\section{Travelling saturation front in a reactant-starved cross-flow dose}

A modification dose flows between HfO$_2$ wafers and is consumed along its path. Let $T$ be the dimensionless dose delivered at the inlet and $Z$ the dimensionless distance from the inlet, both defined below. The modified fraction of the surface is then
\begin{equation}
\theta(Z,T)=\frac{e^{T}-1}{e^{T}+e^{Z}-1}.
\label{eq:result}
\end{equation}
This is a front of fixed shape whose midpoint lies at $Z=\ln(e^{T}-1)$ and approaches the line $Z=T$ as $T$ grows. The derivation integrates the surface and gas balances over time, which leaves one ordinary differential equation in $Z$.

\subsection{Premises and conventions}

The wafers stand in parallel, and the gas crosses them from one edge to the other. The coordinate $x$ runs along the flow from the inlet edge, $x=0$, to the outlet edge, $x=L$. The symbol $T$ is reserved for the dimensionless dose; the gas temperature is $T_\mathrm{g}$.

\begin{enumerate}
\item \textbf{Distributed surface.} The reactive area is spread evenly along the flow, with area $b$ per unit length. The total area is $bL$.
\item \textbf{Plug flow.} The reactant is dilute in a carrier gas, so the volume flow $Q$ is constant. Its number density $n(x,t)$ is uniform over the flow cross-section, and axial diffusion is left out.
\item \textbf{Irreversible Langmuir uptake.} A molecule that strikes the surface is taken up with probability $\beta(1-\theta)$, where the constant $\beta$ is the uptake probability on fresh surface. Nothing desorbs as reactant, and products neither block sites nor react back.
\item \textbf{Finite capacity.} The saturated surface has taken up $N_\mathrm{s}$ reactant molecules per unit area.
\item \textbf{Fresh start.} At $t=0$ the surface is unmodified, $\theta=0$, and the gas contains no reactant.
\item \textbf{Negligible gas storage.} The change of the reactant content of the gas is left out of the balance. The section on gas storage restores it.
\end{enumerate}

The temperature is uniform, and the molecules have a Maxwell velocity distribution. The number striking unit area per unit time is therefore $n\bar v/4$, with
\begin{equation}
\bar v=\sqrt{\frac{8k_\mathrm{B}T_\mathrm{g}}{\pi m}}
\label{eq:vbar}
\end{equation}
for molecules of mass $m$.

\subsection{The two balances}

The surface gains $N_\mathrm{s}\,\partial\theta/\partial t$ molecules per unit area and time. Setting this equal to the impingement rate times the uptake probability gives
\begin{equation}
N_\mathrm{s}\frac{\partial\theta}{\partial t}=\frac{\beta\bar v}{4}\,n\,(1-\theta).
\label{eq:surface}
\end{equation}

A slice of length $dx$ receives $Qn(x,t)$ molecules per unit time and passes on $Qn(x+dx,t)$. Without gas storage the difference goes to the area $b\,dx$, so that
\begin{equation}
Q\frac{\partial n}{\partial x}=-bN_\mathrm{s}\frac{\partial\theta}{\partial t}.
\label{eq:gas}
\end{equation}

\subsection{From densities to doses}

Define the local dose as the time integral of the local density,
\begin{equation}
D(x,t)=\int_0^t n(x,t')\,dt'.
\label{eq:dose}
\end{equation}
Dividing \eqref{eq:surface} by $N_\mathrm{s}(1-\theta)$ and integrating from the fresh surface gives
\begin{equation}
-\ln(1-\theta)=\frac{D}{D_\mathrm{c}},\qquad D_\mathrm{c}=\frac{4N_\mathrm{s}}{\beta\bar v}.
\label{eq:langmuir}
\end{equation}
Here $D_\mathrm{c}$ is the Langmuir dose constant. With the scaled local dose $\tau=D/D_\mathrm{c}$ the modified fraction is
\begin{equation}
\theta=1-e^{-\tau}.
\label{eq:thetatau}
\end{equation}

Next, integrate \eqref{eq:gas} over time. Since $\theta=0$ at $t=0$,
\begin{equation}
Q\frac{\partial D}{\partial x}=-bN_\mathrm{s}\theta.
\label{eq:gasint}
\end{equation}
Division by $QD_\mathrm{c}$ turns the coefficient on the right into an inverse length:
\begin{equation}
\frac{\partial\tau}{\partial x}=-\frac{\theta}{\ell},\qquad
\ell=\frac{QD_\mathrm{c}}{bN_\mathrm{s}}=\frac{4Q}{\beta\bar v b}.
\label{eq:ell}
\end{equation}
The length $\ell$ is the gas uptake length. The dimensionless variables are
\begin{equation}
Z=\frac{x}{\ell},\qquad
T(t)=\frac{1}{D_\mathrm{c}}\int_0^t n_\mathrm{in}(t')\,dt',
\label{eq:scaled}
\end{equation}
where $n_\mathrm{in}(t)=n(0,t)$ is the inlet density. Thus $T$ belongs to the inlet and depends on time alone, while $\tau$ is the dose that has arrived at a given position.

\subsection{Solving for the profile}

Insert \eqref{eq:thetatau} into \eqref{eq:ell}. At fixed time,
\begin{equation}
\frac{\partial\tau}{\partial Z}=-(1-e^{-\tau}),\qquad \tau(Z=0)=T.
\label{eq:ode}
\end{equation}
The substitution $w=e^{\tau}-1$ makes this equation linear, because
\begin{equation}
\frac{\partial w}{\partial Z}=e^{\tau}\frac{\partial\tau}{\partial Z}=-(e^{\tau}-1)=-w.
\label{eq:linear}
\end{equation}
The inlet value is $w=e^{T}-1$, and hence
\begin{equation}
e^{\tau}-1=(e^{T}-1)e^{-Z}.
\label{eq:w}
\end{equation}
From \eqref{eq:thetatau}, $\theta=(e^{\tau}-1)/e^{\tau}=w/(1+w)$. Therefore
\begin{equation}
\theta=\frac{(e^{T}-1)e^{-Z}}{1+(e^{T}-1)e^{-Z}}
=\frac{e^{T}-1}{e^{T}+e^{Z}-1},
\label{eq:derived}
\end{equation}
which is \eqref{eq:result}. At $Z=0$ it reduces to $1-e^{-T}$, the Langmuir law for a surface exposed to the inlet gas.

No step fixed the time dependence of $n_\mathrm{in}$. Two pulses of different shape but equal time integral therefore leave the same profile.

The gas density follows from $n=D_\mathrm{c}\,\partial\tau/\partial t$ and $n_\mathrm{in}=D_\mathrm{c}\,dT/dt$. While the inlet supplies reactant,
\begin{equation}
\frac{n}{n_\mathrm{in}}=\frac{\partial\tau}{\partial T}=\frac{e^{T}}{e^{T}+e^{Z}-1}.
\label{eq:density}
\end{equation}
At $T=0$ this is $e^{-Z}$, so $\ell$ is the distance over which fresh surface reduces the reactant density by a factor $e$.

\subsection{Why the profile is a travelling front}

Equation \eqref{eq:derived} gives the ratio of modified to unmodified surface as
\begin{equation}
\frac{\theta}{1-\theta}=(e^{T}-1)e^{-Z}.
\label{eq:odds}
\end{equation}
Setting $\theta=\frac12$ locates the midpoint $Z_\mathrm{m}$, and the profile can be written around it:
\begin{equation}
\theta=\frac{1}{1+e^{Z-Z_\mathrm{m}}},\qquad
Z_\mathrm{m}=\ln(e^{T}-1)=T+\ln(1-e^{-T}).
\label{eq:front}
\end{equation}
The shape is the same for every $T>0$; the dose changes its position. For $T<\ln2$ the midpoint is at negative $Z$, and even the inlet edge is less than half modified. For $T>\ln2$ the midpoint lies downstream of the inlet edge.

The modified fraction $\theta$ is plotted against the distance $Z$, with the inlet dose held at $T=$ 0.5, 2, 4, 6 and 8 for the separate curves. The smallest dose leaves the whole surface below the half-modified level, while the larger doses carry the same falling edge farther downstream.

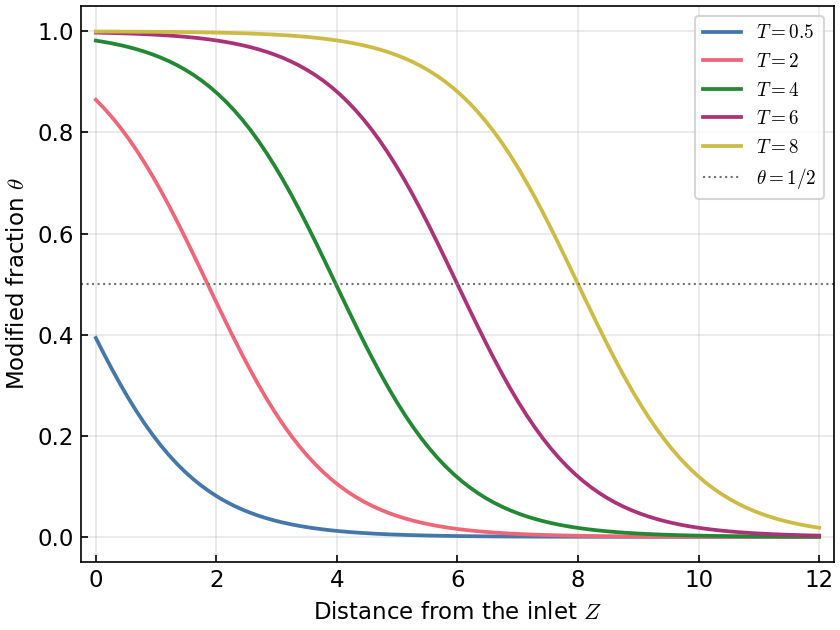

The logarithm in \eqref{eq:front} tends to zero as $T$ grows, so the midpoint approaches $Z=T$. The replacement of $Z_\mathrm{m}$ by $T$ has a definite error:
\begin{equation}
\frac{1}{1+e^{Z-T}}-\theta
=\frac{e^{Z}}{(e^{T}+e^{Z})(e^{T}+e^{Z}-1)}.
\label{eq:error}
\end{equation}
The factor $e^{Z}/(e^{T}+e^{Z})$ is below 1. Because $e^{Z}\ge1$, the remaining factor is at most $e^{-T}$. The error is thus positive and smaller than $e^{-T}$ at every position $Z\ge0$.

Between $\theta=\frac{9}{10}$ and $\theta=\frac1{10}$ the exponent in \eqref{eq:front} runs from $-\ln9$ to $\ln9$. The front width between these levels is
\begin{equation}
\Delta x=2\ell\ln9.
\label{eq:width}
\end{equation}

The midpoint moves at the speed
\begin{equation}
\ell\frac{dZ_\mathrm{m}}{dt}
=\frac{\ell}{1-e^{-T}}\frac{n_\mathrm{in}}{D_\mathrm{c}}
=\frac{1}{1-e^{-T}}\frac{Qn_\mathrm{in}}{bN_\mathrm{s}}.
\label{eq:speed}
\end{equation}
For large $T$ and constant $n_\mathrm{in}$ it tends to
\begin{equation}
v=\frac{Qn_\mathrm{in}}{bN_\mathrm{s}}.
\label{eq:v}
\end{equation}
The uptake probability has cancelled: the limiting speed is the molecular supply rate divided by the capacity per unit length. Through $\ell$, however, $\beta$ sets the width of the front.

\subsection{Starvation, mean modification and required dose}

Let $Z_L=L/\ell$. The inlet supplies $QD_\mathrm{c}T$ molecules, and the wafers can take up $bLN_\mathrm{s}$. By \eqref{eq:ell},
\begin{equation}
\frac{\text{supply}}{\text{capacity}}=\frac{QD_\mathrm{c}T}{bLN_\mathrm{s}}=\frac{T}{Z_L}.
\label{eq:supply}
\end{equation}
A dose is called starved here when $T<Z_L$: it contains fewer molecules than saturation requires.

Since $\partial\tau/\partial Z=-\theta$, the mean modified fraction is
\begin{equation}
\bar\theta=\frac1{Z_L}\int_0^{Z_L}\theta\,dZ=\frac{T-\tau_L}{Z_L},\qquad
\tau_L=\ln\!\left[1+(e^{T}-1)e^{-Z_L}\right].
\label{eq:mean}
\end{equation}
The scaled dose $\tau_L$ leaves at the outlet, so the unused fraction of the reactant is $\tau_L/T$.

To reach a chosen fraction $\theta_*$ at the outlet edge, solve \eqref{eq:odds} for $T$ at $Z=Z_L$:
\begin{equation}
T_*=\ln\!\left[1+\frac{\theta_*}{1-\theta_*}e^{Z_L}\right].
\label{eq:required}
\end{equation}
The fraction increases towards the inlet, so every other position then exceeds $\theta_*$.

\subsection{Restoring the gas storage}

Let $S$ be the free flow cross-section and $u=Q/S$ the gas velocity. With storage, \eqref{eq:gas} becomes
\begin{equation}
Q\frac{\partial n}{\partial x}+S\frac{\partial n}{\partial t}=-bN_\mathrm{s}\frac{\partial\theta}{\partial t}.
\label{eq:storage}
\end{equation}
Introduce the delayed time $s=t-x/u$. A derivative with respect to $x$ at fixed $t$ equals the derivative at fixed $s$ minus $u^{-1}\partial/\partial s$. The extra term $-(Q/u)\,\partial n/\partial s$ cancels $S\,\partial n/\partial s$, leaving
\begin{equation}
Q\left.\frac{\partial n}{\partial x}\right|_{s}=-bN_\mathrm{s}\frac{\partial\theta}{\partial s}.
\label{eq:retarded}
\end{equation}
The surface law \eqref{eq:surface} keeps its form in $s$. No reactant arrives before $s=0$, so the initial condition is also unchanged. Storage therefore replaces $T(t)$ by $T(t-x/u)$ in \eqref{eq:result}.

For constant $n_\mathrm{in}$, the limiting front $Z=T$ now obeys $x/v=t-x/u$. Its speed is $v/(1+v/u)$, and the relative slowing is controlled by
\begin{equation}
\frac vu=\frac{Sn_\mathrm{in}}{bN_\mathrm{s}},
\label{eq:ratio}
\end{equation}
the ratio of reactant held in the inlet gas to surface capacity, per unit length.

After the pulse, let reactant-free gas flow at the same $Q$ for at least $L/u$. Then $T(t-x/u)$ equals the full inlet dose everywhere. The final profile is \eqref{eq:result}, with or without storage.

\subsection{Numerical illustration: a batch of HfO$_2$ wafers}

Consider a model batch with 25 identical gaps, each bounded by two circular HfO$_2$ faces of diameter 300 mm. The gap height is 4 mm. The total face area is spread evenly over the path $L$, set equal to the diameter, and the free cross-section is the number of gaps times height times diameter.

The reactant is HF with a molecular mass of 20.006 amu. The gas temperature is 523 K, the total pressure 700 Pa and the inlet partial pressure 0.5 Pa, held for 1.5 s. The volume flow at reactor conditions is 0.12 m$^3$\,s$^{-1}$. The surface parameters are assumed: an uptake probability $\beta$ of 0.002 and a capacity $N_\mathrm{s}$ of 5 × 10¹⁴ cm$^{-2}$. The results belong to this model surface.

The ideal-gas law gives $n_\mathrm{in}=p_\mathrm{in}/(k_\mathrm{B}T_\mathrm{g})$, where $p_\mathrm{in}$ is the inlet partial pressure. The steps are:

\begin{enumerate}
\item The total reactive area is 3.53 m$^2$, and the mean molecular speed is 744 m\,s$^{-1}$.
\item The dose constant, expressed as pressure times time, is $k_\mathrm{B}T_\mathrm{g}D_\mathrm{c}=$ 0.0971 Pa\,s. The inlet dose is therefore $T=$ 7.73.
\item The uptake length is $\ell=$ 2.74 cm, which gives $Z_L=$ 11.0.
\item The supply is 0.705 of the capacity, so the dose is starved.
\item The midpoint is 21.2 cm from the inlet edge, and the front width from \eqref{eq:width} is 12.0 cm.
\end{enumerate}

Equation \eqref{eq:result} gives the profile after the pulse and purge:

\begin{center}
\begin{tabular}{ccc}
\hline
$x$ (cm) & $Z$ & $\theta$ \\
\hline
0 & 0 & 1.000 \\
7.50 & 2.74 & 0.993 \\
15 & 5.48 & 0.905 \\
22.5 & 8.22 & 0.380 \\
30 & 11.0 & 0.038 \\
\hline
\end{tabular}
\end{center}

The mean modified fraction is 0.702, and the fraction of HF that leaves unused is 0.00503. Suppose that the following removal step takes away a thickness proportional to $\theta$. The etch depth at the outlet edge is then 0.0381 of that at the inlet edge.

For a modified fraction of 0.95 at the outlet edge, \eqref{eq:required} gives $T_*=$ 13.9. At the same inlet pressure the pulse must last 2.70 s, and the supply becomes 1.27 times the capacity.

Two premises can be checked with the same numbers. The storage ratio $v/u$ is 0.0353, and a purge of at least 0.0750 s removes the effect of storage on the final profile. For axial diffusion, \eqref{eq:surface} and \eqref{eq:gas} give $|\partial n/\partial x|=n(1-\theta)/\ell\le n/\ell$. With a diffusion coefficient $D_\mathrm{g}$, the diffusive flux in the plug-flow solution is thus at most $D_\mathrm{g}/(u\ell)$ times the convective flux $un$. An assumed $D_\mathrm{g}$ of 0.01 m$^2$\,s$^{-1}$ makes this bound 0.0913.